Choose a nucleus for a thought experiment: its charge $Z$ should place the electron level $2p_{1/2}$ at least 250 keV below $2s_{1/2}$ and at least 250 keV above the lower edge of the gap. Bound levels exist only inside this gap, whose width is twice the electron's rest energy. The levels are calculated for a single electron around a uniformly charged sphere, at charges far beyond any nucleus yet made.

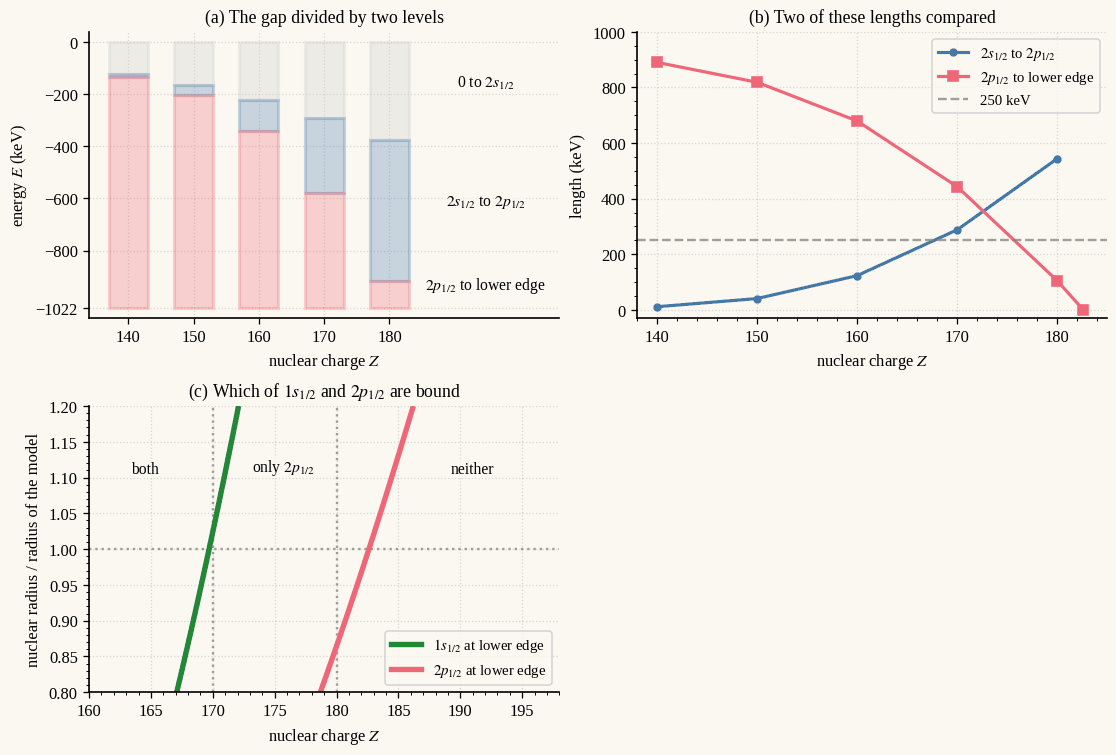

**1. Which of the five bars in panel (a) meets both demands?**

The blue and pink sections must each be at least 250 keV long. Up to $Z=160$ the blue one is too short; at $Z=180$ the pink one is. Only the bar between them qualifies.

**2. How far may $Z$ move from that choice?**

In panel (b), both curves must lie above the dashed line. Blue rises through it near $Z=168$, and pink falls through it near 176. The usable window is about eight charges wide.

**3. Which $Z$ leaves the most room for error in both distances?**

Make the shorter distance as long as possible. Left of the crossing in panel (b), the shorter one is blue and still growing; to the right, it is pink and shrinking. The best choice is therefore the crossing itself, near $Z=173$, where each distance exceeds the demand by roughly 100 keV.

**4. Now $1s_{1/2}$ must also have left the gap, while $2p_{1/2}$ stays bound. The nuclear radius is uncertain by 20% either way. Does $Z=173$ still work?**

Follow a vertical line at 173 up panel (c). It stays in the "only $2p_{1/2}$" region from bottom to top, so the choice works. At 170 the line crosses the green boundary: a slightly larger nucleus would keep $1s_{1/2}$ bound. Spreading the charge out weakens the pull near the centre, so more charge is needed to drag a level to the edge.

This secures which levels are bound. The 250 keV distances were checked only at radius ratio 1.00, and the other electrons, left out here, would shift the boundaries too.